Hencky strain without eigenvalues: limits and scaling of the Bažant approximation

1. The strain at one atom

A simulated copper interconnect wire is stretched along its axis. For each atom, neighbour vectors X in the reference crystal become x in the deformed crystal, and the deformation gradient F is the least-squares solution of x ≈ F X. Assume that the vectors X span space and that det F > 0. Then

C = FᵀF, U = √C, H = ln U = ½ ln C.

U is the right stretch tensor and H the Hencky strain. Extension counts as positive. If F is followed by a rotation Q, then C becomes FᵀQᵀQF = C, so H ignores the rotation.

The logarithm of a matrix is usually reached through eigenvalues. The Bažant family replaces it by powers:

B(m) = (Uᵐ − U⁻ᵐ)/(2m), m > 0.

Pause and predict: which m avoids even the square root in U?

Since U² = C, the choice m = 2 gives

B(2) = (C − C⁻¹)/4.

One matrix inverse and one subtraction suffice. The rest of this guide asks what that saving costs.

2. What dimensional analysis leaves

Both X and x are lengths. A change of length unit multiplies both by the same factor and leaves F unchanged. F, C, U, H and m are therefore pure numbers, and no length such as the wire radius can enter the relation between B and H.

Predict the next step: can the two remaining variables, m and H, be merged into one?

Let U have principal stretches λᵢ, and set hᵢ = ln λᵢ. Powers and logarithms of U keep its eigenvectors, so each direction can be treated as a scalar. With λᵐ = exp(mh),

B(m) has principal values sinh(mhᵢ)/m, or m B(m) = sinh(mH).

Put x = mh. The curves for all m collapse onto one curve, m b = sinh x, where b is a principal value of B(m). The relative error depends on x alone:

b/h − 1 = sinh(x)/x − 1.

Doubling m has the same effect on this relative error as doubling the strain. The eigenvectors served in the proof; evaluating B(2) does not require them.

3. Small regime: |mh| ≪ 1

Before expanding, predict which powers of H can appear.

Replacing U by U⁻¹ changes H to −H and B(m) to −B(m). Both are odd, so even powers are absent. The series of sinh gives

B(m) = H + m²H³/6 + m⁴H⁵/5! + …

For m = 2 the leading error is (2/3)H³.

Compare the Green strain, G = (C − I)/2. Its principal values are (exp(2h) − 1)/2, so

G = H + H² + (2/3)H³ + …

It has no odd symmetry, and its error starts one power earlier. The relative errors scale as h for G and as (2/3)h² for B(2).

Now choose a relative tolerance τ and predict the largest admissible tension. Leading terms give h ≈ τ for G and h ≈ √(6τ)/m for B(m). At τ = 0.01, solving the full expressions gives h = 0.00993 for G and h = 0.122 for B(2).

The wire has an engineering strain of 10 percent, meaning λ = 1.10. Its axial Hencky strain is h = ln λ = 0.09531. This lies inside the window of B(2) and outside that of G. The axial numbers are:

B(2): value 0.09589, error 5.78 × 10⁻⁴, leading estimate (2/3)h³ = 5.77 × 10⁻⁴.
G: value 0.1050, error 0.00969, leading estimate h² = 0.00908.

4. Large regime: |mh| ≫ 1

For positive x, write sinh x = (eˣ/2)(1 − e⁻²ˣ). Hence

b = (λᵐ/(2m))(1 − λ⁻²ᵐ) for h > 0.

The leading correction is the relative amount −λ⁻²ᵐ. In compression, oddness gives b → −λ⁻ᵐ/(2m). The Hencky strain grows as a logarithm of the stretch, while B(m) grows as a power.

Where is the crossover? A natural guess is the point where the two asymptotes, x and eˣ/2, meet. Try to find it.

They do not meet. The ratio eˣ/(2x) has its minimum at x = 1, where it equals e/2, and this exceeds 1. A usable definition is the point where both asymptotes miss sinh x by the same amount:

sinh x − x = e⁻ˣ/2, or eˣ/2 − e⁻ˣ − x = 0.

The left side of the last equation starts at −1/2 for x = 0. Its slope, eˣ/2 + e⁻ˣ − 1, is at least √2 − 1, so there is one positive root: x = 1.01. For m = 2 the crossover lies at |h| = 0.506, which in tension is a stretch of 1.66. The wire, with x = 2h = 0.191, is on the small side.

5. The parameter m at fixed strain

Predict the two limits before reading on.

As m → 0 at fixed H, the series gives B(m) → H with an error proportional to m². As m → ∞ at fixed h ≠ 0, |b| → exp(m|h|)/(2m), which diverges. The crossover value is m = 1.01/|h|, by the collapse of section 2.

Passing from m = 2 to m = 1 divides the leading error by 4, but B(1) = (U − U⁻¹)/2 needs the square root. Is there a way to use the m² law without it?

Go up instead of down. B(4) = (C² − C⁻²)/8 also avoids the square root, and its cubic error is 4 times that of B(2). The combination

R = (4B(2) − B(4))/3

cancels the cubic term. The fifth-order coefficient is (4·2⁴ − 4⁴)/(3·5!) = −8/15, so

R = H − (8/15)H⁵ + …

For the axial strain of the wire, R falls short of h by 4.21 × 10⁻⁶.

Does R win at every strain? Equating leading errors, (8/15)|h|⁵ = (2/3)|h|³, suggests a crossover at |h| = √5/2 = 1.12. The full functions shift it. For h > 0 every nonzero term of R − h is negative and every term of B(2) − h is positive, so equal error sizes mean h − R = B(2) − h, or

(7/2) sinh(2h) − (1/4) sinh(4h) − 6h = 0.

The power series of the left side begins with 2h³, and all its later terms are negative. Divided by h³ it decreases steadily, which leaves one positive root, h = 0.980. By oddness the same size holds in compression. Below it R is closer to H; above it B(2) is closer.

6. Green or Bažant: a crossover on one side

The leading errors h² and (2/3)|h|³ are equal at |h| = 3/2. Does B(2) lose its advantage there? Predict, then subtract the two strains:

(exp(2h) − 1)/2 − sinh(2h)/2 = (cosh(2h) − 1)/2 = sinh²h.

In tensor form, G = B(2) + sinh²H.

In tension both errors are positive, and that of G is larger by sinh²h. There is no crossover at any h > 0.

In compression set h = −k with k > 0. The error of B(2) is −(sinh(2k)/2 − k), while that of G is positive. Their sizes agree when

sinh²k = sinh(2k) − 2k.

Let g(k) be the right side minus the left. Then g′(k) = 2 sinh k (2 sinh k − cosh k), which is negative until tanh k = 1/2 and positive afterwards. Since g(0) = 0 and g grows without bound, there is one positive root: k = 0.816, a stretch of 0.442. For stronger compression G is closer to H, because G tends to −1/2 while B(2) grows as −λ⁻²/4.

The estimate 3/2 failed because it compared leading terms outside the small regime.

The absolute error of the principal strain in compression is plotted against k = −h for G, B(2) and R, with both axes logarithmic. At small k the curves are nearly straight, with slopes 2, 3 and 5, and R lies lowest. The curves of G and B(2) cross at the marked k = 0.816, beyond which G has the smaller error of the two.

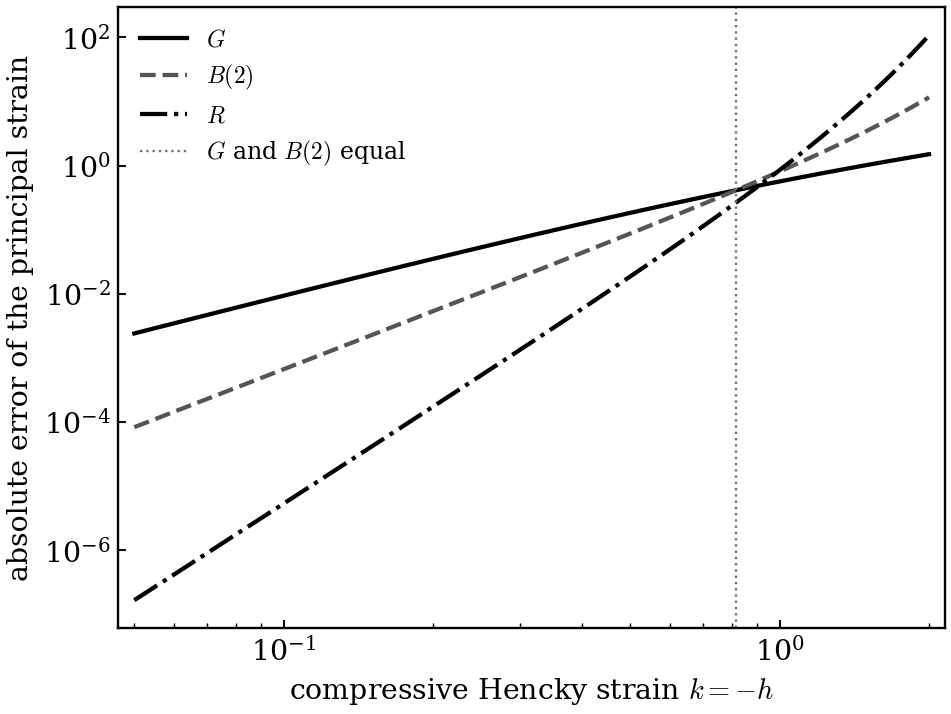

7. The copper wire: lateral strain and volume

A wire also contracts sideways. To get numbers, take a single-crystal model with its axis along [100], free lateral faces and uniform strain. Assume an energy per reference volume that is quadratic in the Hencky strains, a along the axis and t in both lateral directions:

w = ½C₁₁(a² + 2t²) + C₁₂(2at + t²).

Surface energy is left out of the model. The elastic constants are C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa (room temperature, listed by D. N. Blaschke), held fixed during stretching.

Free lateral faces require ∂w/∂t = 0. Hence

t = −νa, ν = C₁₂/(C₁₁ + C₁₂) = 0.419.

For a = h the lateral Hencky strain is −0.0399.

The trace of H is ln(det U), the logarithmic volume change. In this model it is h(1 − 2ν) = 0.0155. Now predict: will the volume strain read from G be more or less accurate, relatively, than its axial strain?

The errors of G are even at leading order, so axial and lateral contributions add. Those of B(2) are odd, so they partly cancel. Dividing by the trace of H gives the leading relative errors

G: h(1 + 2ν²)/(1 − 2ν),
B(2): (2/3)h²(1 − 2ν³)/(1 − 2ν).

Both contain the small denominator 1 − 2ν = 0.163. With the full functions, the trace of G overstates the volume strain by 82.5 percent, and the trace of B(2) by 3.18 percent. The corresponding axial errors are 10.2 and 0.607 percent. Volume is the more demanding test for both measures.

8. The copper wire: energy

Energy introduces a dimension. Since w and the elastic constants share the unit GPa, w/C₁₁ can depend only on h and C₁₂/C₁₁. Substituting t = −νh gives

w = ½Yh², Y = C₁₁ − 2C₁₂²/(C₁₁ + C₁₂) = 66.8 GPa.

The model energy density is 303 MPa, or the same number of MJ/m³.

Suppose each atom's approximate strain is inserted into w in place of H. Which component's error matters first?

At the relaxed state ∂w/∂t = 0, so lateral errors drop out to first order. The axial derivative is Yh. An axial error δ changes w by Yhδ, which is the fraction 2δ/h of ½Yh². The leading relative energy errors are therefore 2h for G and (4/3)h² for B(2). Evaluating w with all three approximate strains gives relative errors of 24.4 percent for G and 1.22 percent for B(2).

9. Thermal scatter: another small parameter

Atoms do not all report the same strain. Model the scatter by fixed principal axes and an axial Hencky strain with Gaussian distribution, mean h and standard deviation σ. Take σ = 0.03 as an assumed value.

At h = 0, what average strain will B(2) and G report?

For a Gaussian deviation δ of zero mean, the average of exp(±2δ) is exp(2σ²). Thus

mean of B(2) = ½ exp(2σ²) sinh(2h),
mean of G = ½[exp(2h + 2σ²) − 1].

At zero mean strain B(2) averages to zero by symmetry. G reports a false extension, σ² to leading order, here 9.01 × 10⁻⁴. This exceeds the error 5.78 × 10⁻⁴ that B(2) makes on the stretched wire without scatter.

For small h and σ, the mean of B(2) is

h + (2/3)h³ + 2σ²h + …

The truncation and scatter terms are equal at σ = |h|/√3. For the wire this leading estimate is σ = 0.0550. Below it the cubic term is the larger of the two; above it the scatter term is. The assumed σ lies below. For σ ≫ 1 at fixed h ≠ 0, the factor exp(2σ²) takes over and the small-strain expansion is lost.

10. Check yourself: simple shear

So far the axes were known. Take a shear γ with F = [[1, γ], [0, 1]] in a plane and no strain normal to it. Form B(2) before looking.

C = [[1, γ], [γ, 1 + γ²]],
C⁻¹ = [[1 + γ², −γ], [−γ, 1]],
B(2) = ¼[[−γ², 2γ], [2γ, γ²]].

No eigenvector was needed. To judge the result, note that det U = 1, so the principal Hencky strains are ±h. The trace of C gives 2 cosh(2h) = 2 + γ², hence sinh h = γ/2 for γ > 0. The positive principal value of B(2) is

b = sinh h cosh h = (γ/2)√(1 + γ²/4).

Since B(2) and H share eigenvectors and have principal values ±b and ±h, H = (h/b)B(2).

For γ ≪ 1, b − h = γ³/12 + …, which is (2/3)(γ/2)³. For γ ≫ 1, b → γ²/4 + 1/2 while h → ln γ. At γ = 0.2, h = 0.099834 and b = 0.10050.